# Finding the mobility ratio in a thyristor base

This is a model of the wide n base of a thyristor, flooded with electrons and holes. The gain $\alpha_p$ is the fraction of the anode current that arrives as holes at the far junction, with no excess carriers there. Somewhere in its dependence on base width hides $b$, the ratio of electron to hole mobility. To get it out, I subtract a constant $s$ and plot the rest on a logarithmic axis.

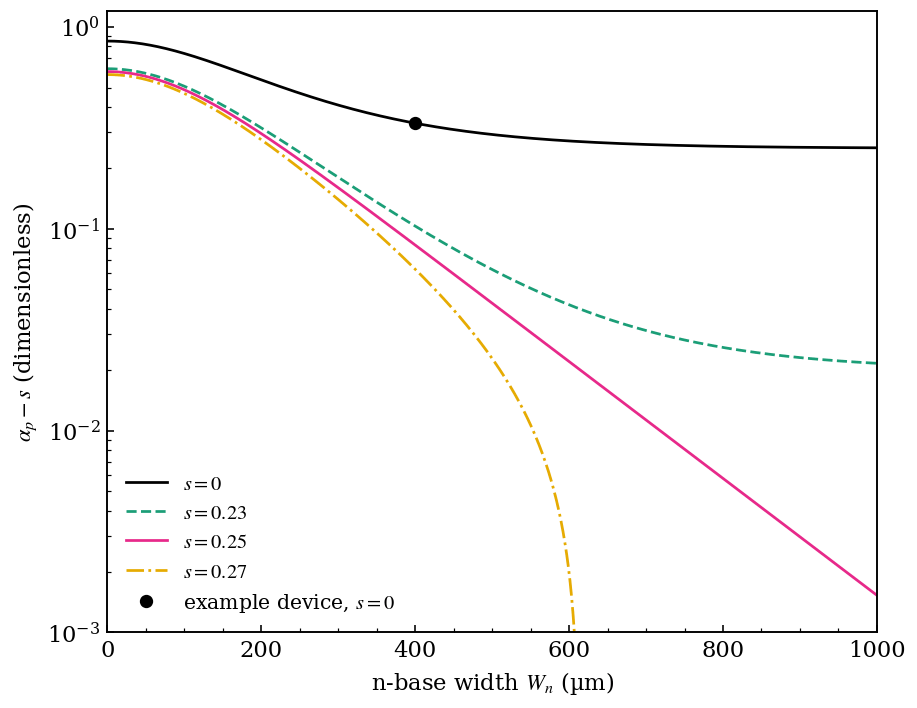

Look to the right of 300 µm and find the one curve that runs straight to the edge. The hole current has two parts. One is the fixed share, $1/(1+b)$, that drift would give holes in a uniform plasma. The other comes from the density gradient and, in a wide base, dies off exponentially. Only when $s$ equals the fixed share is a pure exponential left.

So take $s$ for the straight curve from the legend: $b = 1/s - 1 = 3$. The neighbours show how sharp the test is. Teal levels off and yellow plunges, and their $s$ values would give $b \approx 3.3$ and $2.7$.

The slope holds a second parameter. Between $10^{-1}$ and $10^{-2}$ the straight curve covers about 350 µm. Divide by $\ln 10$, and the diffusion length is about 150 µm.